# The generating function of a planar spin network

## 1. Premises and conventions

**The graph.** I take a connected cubic graph $\Gamma$ drawn in the plane without crossings. Parallel edges are allowed. I exclude bridges, so every edge separates two different faces and joins two different vertices. An edge consists of two *half-edges*, one at each end. A *corner* is a pair of half-edges at one vertex, so each vertex has three corners. A *cycle* is a closed path that repeats no vertex, and two cycles are *disjoint* if they share no vertex.

**Spins and corner numbers.** Each edge carries a spin $j\in\{0,\tfrac12,1,\dots\}$. At a vertex with spins $j_1,j_2,j_3$ I give the corner between the first two the number $n_{12}=j_1+j_2-j_3$, and define $n_{23}$ and $n_{31}$ cyclically. The labelling is *admissible* if all corner numbers are non-negative integers. Adding the definitions gives

$$2j_1=n_{31}+n_{12},\qquad a\equiv j_1+j_2+j_3=n_{12}+n_{23}+n_{31}.\tag{1}$$

Thus any set of non-negative integers, one per corner, assigns a spin to every half-edge. It comes from an admissible labelling when the two halves of each edge receive the same spin.

**Vertices.** To each half-edge $h$ I attach a pair of commuting variables $z_h=(u_h,w_h)$, and I write

$$[z,z']=uw'-wu',\qquad e_{jm}(z)=\frac{u^{j+m}\,w^{j-m}}{\sqrt{(j+m)!\,(j-m)!}}.$$

Each vertex carries a Wigner 3j symbol with Condon–Shortley phases, its columns in counterclockwise order. I take the symbol in Schwinger's polynomial form,

$$\frac{[z_1,z_2]^{n_{12}}[z_2,z_3]^{n_{23}}[z_3,z_1]^{n_{31}}}{n_{12}!\,n_{23}!\,n_{31}!}=\frac1\Delta\sum_{m_1,m_2,m_3}\begin{pmatrix}j_1&j_2&j_3\\m_1&m_2&m_3\end{pmatrix}\prod_{i=1}^3e_{j_im_i}(z_i),\tag{2}$$

where

$$\Delta=\sqrt{\frac{n_{12}!\,n_{23}!\,n_{31}!}{(a+1)!}}.$$

**Edges.** Each edge carries an arrow. Its tail enters a 3j symbol with projection $m$, its head enters with $-m$, and the edge supplies the factor $(-1)^{j-m}$. The *evaluation* $\langle\Gamma\rangle$ is the product of all these symbols and factors, summed over all projections.

Substituting $m\to-m$ shows that reversing one arrow multiplies $\langle\Gamma\rangle$ by $(-1)^{2j}$. To fix the sign I impose Kasteleyn's rule:

> **(O)** On the boundary of every bounded face, an odd number of arrows point clockwise.

Such arrows exist. I choose a spanning tree of $\Gamma$ and direct its edges at will. The remaining edges link the faces into a spanning tree of the dual graph, which I root at the unbounded face. I then visit the bounded faces in order of decreasing distance from the root. When a face has its turn, its one undirected edge is the one leading towards the root, and I direct that edge so as to make the count odd.

## 2. The statement

I give each corner $\alpha$ a variable $x_\alpha$ and define the normalised evaluation and its generating series by

$$\mathcal E(n)=\frac{\langle\Gamma\rangle}{\prod_v\Delta_v},\qquad Z(x)=\sum_n\mathcal E(n)\prod_\alpha x_\alpha^{n_\alpha}.\tag{3}$$

Here $v$ runs over the vertices, and $\mathcal E(n)=0$ if the corner numbers $n$ do not come from an admissible labelling. I treat $Z$ as a formal power series.

A cycle $\gamma$ uses one corner at each of its vertices, namely the pair of half-edges by which it arrives and leaves. Let $x^\gamma$ be the product of the variables of these corners, and set

$$P(x)=\sum_C\ \prod_{\gamma\in C}x^\gamma.\tag{4}$$

The sum runs over all sets $C$ of pairwise disjoint cycles, and the empty set contributes 1. My claim is that $Z=P^{-2}$.

## 3. Summing over the spins

I multiply (2) by $x_{12}^{n_{12}}x_{23}^{n_{23}}x_{31}^{n_{31}}$ and sum over the three corner numbers independently. The left side becomes

$$\exp\big(x_{12}[z_1,z_2]+x_{23}[z_2,z_3]+x_{31}[z_3,z_1]\big).$$

The right side contains every 3j symbol divided by its $\Delta$, which is the normalisation chosen in (3).

Next I collect the $u_h$ and $w_h$ into column vectors $u$ and $w$ indexed by the half-edges. I define an antisymmetric matrix $A$ by $A_{hh'}=x_\alpha=-A_{h'h}$ when $h'$ follows $h$ counterclockwise at a vertex and $\alpha$ is their corner. All other entries are zero. Since $[z_h,z_{h'}]=u_hw_{h'}-u_{h'}w_h$, the product of the vertex exponentials is $\exp(u^TAw)$.

The edge sums can be carried out by differentiation. For an edge with tail $h$ and head $h'$, I expand two commuting exponentials and call their summation indices $j+m$ and $j-m$:

$$\exp\big(\partial_{u_h}\partial_{w_{h'}}-\partial_{w_h}\partial_{u_{h'}}\big)=\sum_{j,m}(-1)^{j-m}\,e_{jm}(\partial_h)\,e_{j,-m}(\partial_{h'}).\tag{5}$$

Here $\partial_h=(\partial_{u_h},\partial_{w_h})$. Differentiating the monomials gives

$$e_{jm}(\partial)\,e_{j'm'}(z)\big|_{z=0}=\delta_{jj'}\,\delta_{mm'}.$$

So the operator (5), followed by setting the variables to zero, removes every term in which the two halves of the edge have different spins. In the other terms it pairs $m$ at the tail with $-m$ at the head and inserts $(-1)^{j-m}$. This is the edge rule of Section 1.

I define a second antisymmetric matrix by $B_{hh'}=1=-B_{h'h}$ for each edge with tail $h$ and head $h'$, with zeros elsewhere. Applying (5) on all edges gives

$$Z=\exp\big(\partial_u^TB\,\partial_w\big)\,\exp\big(u^TAw\big)\Big|_{u=w=0}.\tag{6}$$

The coefficient of each monomial in $x$ is a polynomial in $u$ and $w$, so finitely many derivatives contribute to it.

## 4. From the series to a determinant

Let $\mu$ be a multi-index with one non-negative integer per half-edge. I use the abbreviations $\mu!=\prod_h\mu_h!$ and $u^\mu=\prod_hu_h^{\mu_h}$. The operator in (6) is then

$$\sum_\mu\frac1{\mu!}\,\partial_u^\mu\,(B\,\partial_w)^\mu.$$

I apply the $w$ derivatives first. On $\exp(u^TAw)$ the vector $\partial_w$ acts as multiplication by $A^Tu$, so setting $w=0$ leaves $(Mu)^\mu$ with

$$M=BA^T=-BA.$$

The operator $\partial_u^\mu/\mu!$ at $u=0$ then extracts the coefficient of $u^\mu$, which I denote by $[u^\mu]$. MacMahon's master theorem, valid as a formal series for a square matrix with commuting entries, sums these coefficients:

$$Z=\sum_\mu[u^\mu]\,(Mu)^\mu=\frac1{\det(1-M)}=\frac1{\det(1+BA)}.$$

Each half-edge belongs to one edge. With the half-edges listed edge by edge, $B$ is therefore block diagonal with blocks $\left(\begin{smallmatrix}0&1\\-1&0\end{smallmatrix}\right)$. Hence $B^2=-1$ and $\det B=1$, and I can factor $1+BA=B(A-B)$.

The matrix $K=A-B$ is antisymmetric and of even order, so its determinant is the square of its Pfaffian:

$$Z=\frac1{\det K}=\frac1{(\operatorname{Pf}K)^2}.\tag{7}$$

## 5. The terms of the Pfaffian are sets of cycles

The Pfaffian is a sum over all ways of splitting the half-edges into pairs $(h_1,h_2),(h_3,h_4),\dots$. A pairing contributes $K_{h_1h_2}K_{h_3h_4}\cdots$ times the sign of the permutation $(h_1,h_2,h_3,\dots)$. For the contribution to be non-zero, each pair must be an edge or a corner of $\Gamma$.

Two corners at the same vertex share a half-edge, so a pairing contains at most one of them. This leaves two cases at each vertex:

- No corner is in the pairing, and all three edges at the vertex are in it.
- One corner is in the pairing, together with the third edge, and the two edges that form the corner are left out.

The edges left out therefore meet every vertex either twice or not at all, which means that they form a set $C$ of disjoint cycles. Conversely, a set $C$ determines a pairing, made of the corners that $C$ uses and the edges that it avoids. The terms of $\operatorname{Pf}K$ thus correspond one to one to the terms of (4), and they agree up to sign.

The empty set corresponds to the pairing by edges alone. I call its contribution $\sigma$; it equals $+1$ or $-1$.

## 6. The signs

I walk counterclockwise round a cycle $\gamma$ of $\ell$ edges and list its half-edges as $h_1,\dots,h_{2\ell}$, beginning with the two halves of an edge. The pairing by edges contains $(h_1,h_2),(h_3,h_4),\dots$. A pairing whose set $C$ includes $\gamma$ contains $(h_2,h_3),\dots,(h_{2\ell},h_1)$ instead.

The second list is a cyclic shift of the first. A cyclic shift of an even number of objects is an odd permutation, so the exchange multiplies the contribution by

$$\rho_\gamma=-\frac{K_{h_2h_3}\cdots K_{h_{2\ell}h_1}}{K_{h_1h_2}\cdots K_{h_{2\ell-1}h_{2\ell}}}=-K_{h_1h_2}K_{h_2h_3}\cdots K_{h_{2\ell}h_1}.$$

The second form holds because each entry in the denominator is $\pm1$. Disjoint cycles involve disjoint lists, so the contribution of $C$ is $\sigma\prod_{\gamma\in C}\rho_\gamma$.

**Edge entries.** On an edge $K=-B$, so the entry is $-1$ if the walk follows the arrow and $+1$ if it opposes it. If $c$ arrows of $\gamma$ point clockwise, the edges contribute $(-1)^{\ell-c}$.

**Corner entries.** The inside of $\gamma$ lies to the left of the walk. If the third edge at a vertex points inside, the counterclockwise order there is outgoing, third, incoming. The outgoing half-edge then follows the incoming one cyclically, and the entry is $+x_\alpha$. If the third edge points outside, the order is outgoing, incoming, third, and the entry is $-x_\alpha$.

If the third edge points inside at $r$ vertices of $\gamma$, the corners contribute $(-1)^{\ell-r}x^\gamma$. Altogether,

$$\rho_\gamma=(-1)^{1+c+r}\,x^\gamma.\tag{8}$$

**The parity of $c+r$.** Let $N_v$, $N_e$ and $N_f$ count the vertices, edges and faces inside $\gamma$, with the vertices and edges of $\gamma$ itself excluded. I have three relations among them.

1. Euler's formula for the disc gives $N_v-N_e+N_f=1$, because the $\ell$ vertices and $\ell$ edges of the boundary cancel.
2. Counting the halves of the inner edges gives $3N_v+r=2N_e$, so $N_v\equiv r\pmod 2$.
3. Adding the clockwise counts of the inner faces gives $c+N_e\equiv N_f\pmod 2$. Indeed, each count is odd by (O), each inner edge is clockwise for one of its two faces and counterclockwise for the other, and an edge of $\gamma$ has the same sense for its inner face as for $\gamma$.

Combining them, I find

$$c\equiv N_f-N_e=1-N_v\equiv1+r\pmod2.$$

Hence $1+c+r$ is even, and (8) reduces to $\rho_\gamma=x^\gamma$. It follows that $\operatorname{Pf}K=\sigma P$. Since $\sigma^2=1$, equation (7) becomes

$$\boxed{Z(x)=\frac1{P(x)^2}}\tag{9}$$

This holds for every connected, bridgeless cubic graph drawn in the plane, with counterclockwise vertices, arrows obeying (O) and the normalisation (3).

To extract coefficients I use the binomial series

$$Z=\sum_{t\ge0}(-1)^t\,(t+1)\,(P-1)^t.\tag{10}$$

The polynomial $P-1$ has integer coefficients and no constant term, so every $\mathcal E(n)$ is an integer. Also, $P$ makes no reference to the arrows, so all choices that obey (O) give the same evaluations.

## 7. A check with two vertices

I join a left and a right vertex by three edges, all directed to the right. Each of the two bounded faces then has one clockwise arrow. There are three cycles and no two are disjoint. With corner variables $x$ on the left and $y$ on the right,

$$P=1+x_{12}y_{12}+x_{23}y_{23}+x_{31}y_{31}.$$

In (10) the term $t=a$ supplies the coefficient

$$\mathcal E=(-1)^a\,\frac{(a+1)!}{n_{12}!\,n_{23}!\,n_{31}!}=\frac{(-1)^a}{\Delta^2},$$

so $\langle\Gamma\rangle=(-1)^a$.

In the direct contraction, the right-hand 3j symbol has its column order reversed and its projections negated. Each change gives $(-1)^a$, and the two cancel. The edge factors multiply to $(-1)^a$, because the projections sum to zero. The squared 3j symbols sum to 1, so the direct value is also $(-1)^a$.

## 8. The tetrahedron

I define the 6j symbol by the contraction

$$\begin{aligned}\begin{Bmatrix}j_1&j_2&j_3\\j_4&j_5&j_6\end{Bmatrix}=\sum_{m_1,\dots,m_6}&(-1)^{\sum_e(j_e-m_e)}\begin{pmatrix}j_1&j_2&j_3\\-m_1&-m_2&-m_3\end{pmatrix}\begin{pmatrix}j_1&j_5&j_6\\m_1&-m_5&m_6\end{pmatrix}\\&\times\begin{pmatrix}j_4&j_2&j_6\\m_4&m_2&-m_6\end{pmatrix}\begin{pmatrix}j_4&j_5&j_3\\-m_4&m_5&m_3\end{pmatrix}.\end{aligned}$$

I call the four vertices $v_0,v_1,v_2,v_3$ in the order of the factors. I place $v_0$ at the centre of a triangle whose vertices, counterclockwise, are $v_1,v_2,v_3$. The columns of every factor are then in counterclockwise order.

The signs of the projections direct edges 1, 2, 3 towards $v_0$, and edges 6, 4, 5 along $v_1\to v_2\to v_3\to v_1$. The counterclockwise walk $v_0\to v_1\to v_2\to v_0$ opposes the arrow of edge 1 and follows those of edges 6 and 2. The other two bounded faces are rotated copies of this one. Rule (O) therefore holds, and $\langle\Gamma\rangle$ is the 6j symbol with no extra phase.

The tetrahedron has four three-cycles $T_i$ ($i=0,1,2,3$), where $T_i$ avoids $v_i$. It has three four-cycles $Q_k$ ($k=1,2,3$), where $Q_k$ avoids the opposite edges $k$ and $k+3$. Two disjoint cycles would need at least six vertices, so no such pair occurs.

Each $T_i$ contains one edge from each opposite pair. It therefore shares two edges with $Q_k$, and these form a corner, whose variable I call $x_{ik}$. Every corner lies on one three-cycle and one four-cycle, so the twelve variables fill a $4\times3$ array. The rows are the three-cycles and the columns are the four-cycles:

$$P=1+\sum_{i=0}^3x_{i1}x_{i2}x_{i3}+\sum_{k=1}^3x_{0k}x_{1k}x_{2k}x_{3k}.\tag{11}$$

Let $a_i$ be the sum of the spins at $v_i$, and $b_k$ the sum along $Q_k$:

$$\begin{aligned}a_0&=j_1+j_2+j_3,&\qquad b_1&=j_2+j_3+j_5+j_6,\\a_1&=j_1+j_5+j_6,&b_2&=j_1+j_3+j_4+j_6,\\a_2&=j_2+j_4+j_6,&b_3&=j_1+j_2+j_4+j_5,\\a_3&=j_3+j_4+j_5.\end{aligned}$$

Both sets add up to $2\sum_ej_e$. The corner numbers, arranged like the variables, are

$$(n_{ik})=\begin{pmatrix}j_5+j_6-j_1&j_4+j_6-j_2&j_4+j_5-j_3\\j_2+j_3-j_1&j_3+j_4-j_5&j_2+j_4-j_6\\j_3+j_5-j_4&j_1+j_3-j_2&j_1+j_5-j_6\\j_2+j_6-j_4&j_1+j_6-j_5&j_1+j_2-j_3\end{pmatrix}=(b_k-a_i).$$

I now expand $(P-1)^t$ in (10) by the multinomial theorem. A term that takes $T_i$ a total of $p_i$ times and $Q_k$ a total of $q_k$ times has

$$n_{ik}=p_i+q_k,\qquad t=\sum_ip_i+\sum_kq_k,$$

and enters $Z$ with weight $(-1)^t(t+1)!/(\prod_ip_i!\prod_kq_k!)$.

Every cycle except $T_i$ passes through $v_i$ once. By (1), the corner numbers at $v_i$ therefore add up to $a_i=t-p_i$. This gives $p_i=t-a_i$, and then $q_k=n_{ik}-p_i=b_k-t$. Conversely, these exponents add up to $t$ for any $t$, because $\sum_ia_i=\sum_kb_k$. Hence

$$\mathcal E=\sum_{t=\max a_i}^{\min b_k}\frac{(-1)^t\,(t+1)!}{\prod_i(t-a_i)!\,\prod_k(b_k-t)!}.\tag{12}$$

Restoring the normalisation (3), I obtain Racah's formula:

$$\begin{Bmatrix}j_1&j_2&j_3\\j_4&j_5&j_6\end{Bmatrix}=D\,\mathcal E,\qquad D=\prod_v\Delta_v=\sqrt{\frac{\prod_{i,k}(b_k-a_i)!}{\prod_i(a_i+1)!}}.\tag{13}$$

## 9. The Regge symmetries

The polynomial (11) is unchanged by any permutation of the rows and any permutation of the columns of $(x_{ik})$. Conversely, a permutation of the twelve variables that preserves $P$ must permute its cubic terms among themselves, and likewise its quartic terms. Each variable is the intersection of one row and one column, so these two permutations determine it. The group of permutations that preserve $P$ is therefore $S_4\times S_3$, of order $4!\,3!$ = 144.

By (9), the coefficient $\mathcal E(n)$ is invariant under the same permutations of $(n_{ik})$. These amount to permuting the $a_i$ among themselves and the $b_k$ among themselves, which preserves $\sum_ia_i=\sum_kb_k$. Under that constraint the definitions of $a_i$ and $b_k$ have the unique solution

$$\begin{aligned}2j_1&=a_0+a_1-b_1,&\qquad2j_4&=a_2+a_3-b_1,\\2j_2&=a_0+a_2-b_2,&2j_5&=a_1+a_3-b_2,\\2j_3&=a_0+a_3-b_3,&2j_6&=a_1+a_2-b_3.\end{aligned}\tag{14}$$

The corner numbers of the new spins are the old ones rearranged, so they are non-negative integers. By (1) each new $2j$ is a sum of two of them, and the new labelling is admissible. The factor $D$ in (13) is symmetric in the $a_i$ and in the $b_k$. All 144 operations thus preserve the 6j symbol, including its sign.

Relabelling the four vertices gives a subgroup of $4!$ tetrahedral symmetries, which rearrange the six spins. A relabelling permutes the rows in any prescribed way and induces a permutation of the columns. Every element of $S_4\times S_3$ is therefore a relabelling followed by a pure column permutation, and an orbit contains at most six tetrahedral classes.

For the exchange $b_2\leftrightarrow b_3$, equation (14) gives

$$\begin{Bmatrix}j_1&j_2&j_3\\j_4&j_5&j_6\end{Bmatrix}=\begin{Bmatrix}j_1&s-j_5&s-j_6\\j_4&s-j_2&s-j_3\end{Bmatrix},\qquad s=\frac{j_2+j_3+j_5+j_6}{2}.$$

## 10. A Regge pair in the f shell of Nd³⁺

As my model of Nd³⁺ I assume three equivalent f electrons in pure $LS$ coupling, with states $|(LS)J\rangle$. Counting Slater determinants by $M_L$ and $M_S$ shows that this configuration contains one $^4I$ term, one $^4G$ term, two $^2H$ terms and two $^2G$ terms.

Let $U^{(\lambda)}$ be an orbital tensor operator of rank $\lambda$. I define reduced matrix elements by the Wigner–Eckart theorem in the form

$$\langle JM|U^{(\lambda)}_q|J'M'\rangle=(-1)^{J-M}\begin{pmatrix}J&\lambda&J'\\-M&q&M'\end{pmatrix}\langle J\|U^{(\lambda)}\|J'\rangle.$$

The recoupling theorem for an operator that acts on the first of two coupled angular momenta gives

$$\langle(LS)J\|U^{(\lambda)}\|(L'S)J'\rangle=F\,\langle L\|U^{(\lambda)}\|L'\rangle,$$

$$F=(-1)^{L+S+J'+\lambda}\sqrt{(2J+1)(2J'+1)}\begin{Bmatrix}L&J&S\\J'&L'&\lambda\end{Bmatrix}.$$

The factor $F$ depends on the angular momenta alone, so it is the same for repeated terms.

I compare two entries of a table of $F$ for this configuration. The first is the rank-2 entry between $^4I_{9/2}$ and $^4G_{7/2}$, and the second is the rank-3 entry between $^2H_{9/2}$ and $^2G_{9/2}$. Their 6j symbols are

$$W_1=\begin{Bmatrix}6&\tfrac92&\tfrac32\\\tfrac72&4&2\end{Bmatrix},\qquad W_2=\begin{Bmatrix}5&\tfrac92&\tfrac12\\\tfrac92&4&3\end{Bmatrix}.$$

The spin 6 occurs in the first and not in the second, so no tetrahedral symmetry relates them. Their vertex sums and four-cycle sums are:

- For $W_1$: $a$ = (12, 12, 10, 9) and $b$ = (12, 13, 18).
- For $W_2$: $a$ = (10, 12, 12, 9) and $b$ = (12, 13, 18).

The two lists differ by $a_0\leftrightarrow a_2$. This exchanges the rows belonging to $T_0$ and $T_2$ and leaves the columns in place, so $W_1=W_2$ by Section 9.

The largest $a_i$ equals the smallest $b_k$, and (12) reduces to its term with $t$ = 12. The coefficient of $P^{-2}$ is the integer $\mathcal E$ = 720720, and the normalising factor is $D$ = 4.83066 × 10⁻⁸. Equation (13) then gives

$W_1=W_2$ = 0.0348155,

whose square is the reciprocal of 825.

The two curves in the figure reach the height 0.0348 one unit of rank apart, the quartet at $\lambda=2$ and the doublet at $\lambda=3$, and these two points are the Regge pair. I plot the magnitude of each 6j symbol against the rank $\lambda$, with its other five spins held as in $W_1$ or $W_2$. Only the marked integer ranks have a meaning; the lines join them by continuing (13), whose sum has a single term in both cases, to real $\lambda$.

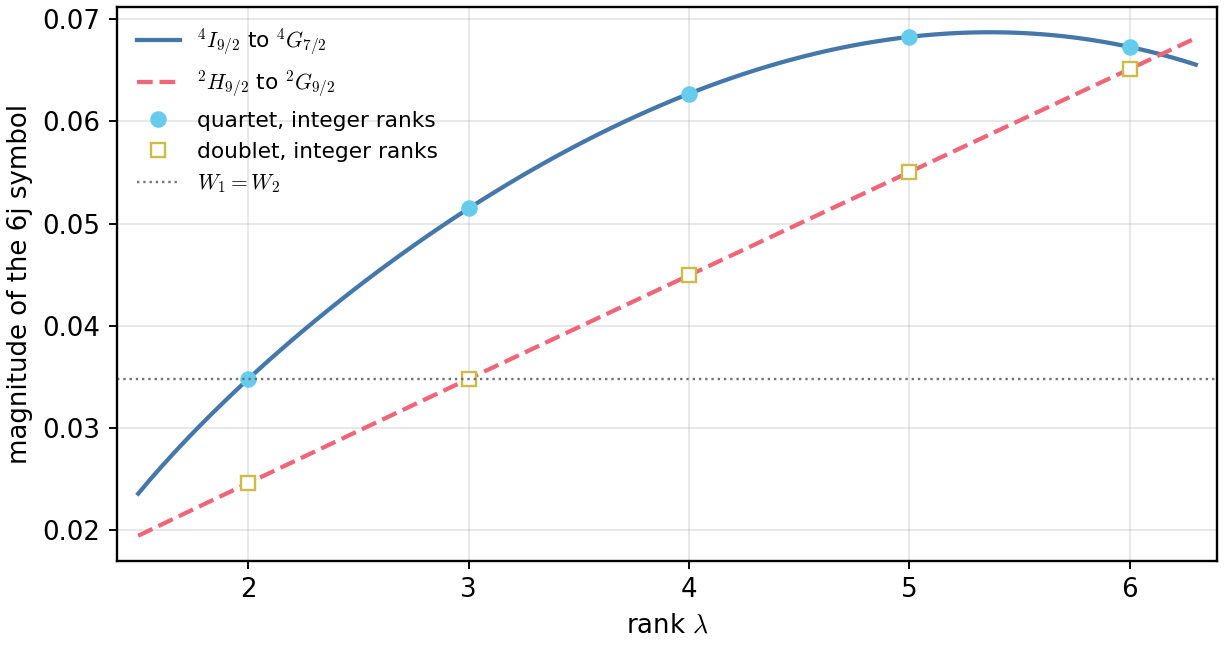

The phase in $F$ is $-1$ for both entries. The quartet entry is $F_1$ = −0.31140 and the doublet entry is $F_2$ = −0.34816. The common 6j symbol cancels from their ratio, which leaves the ratio of the dimension factors, $F_2/F_1=\sqrt5/2$ = 1.1180.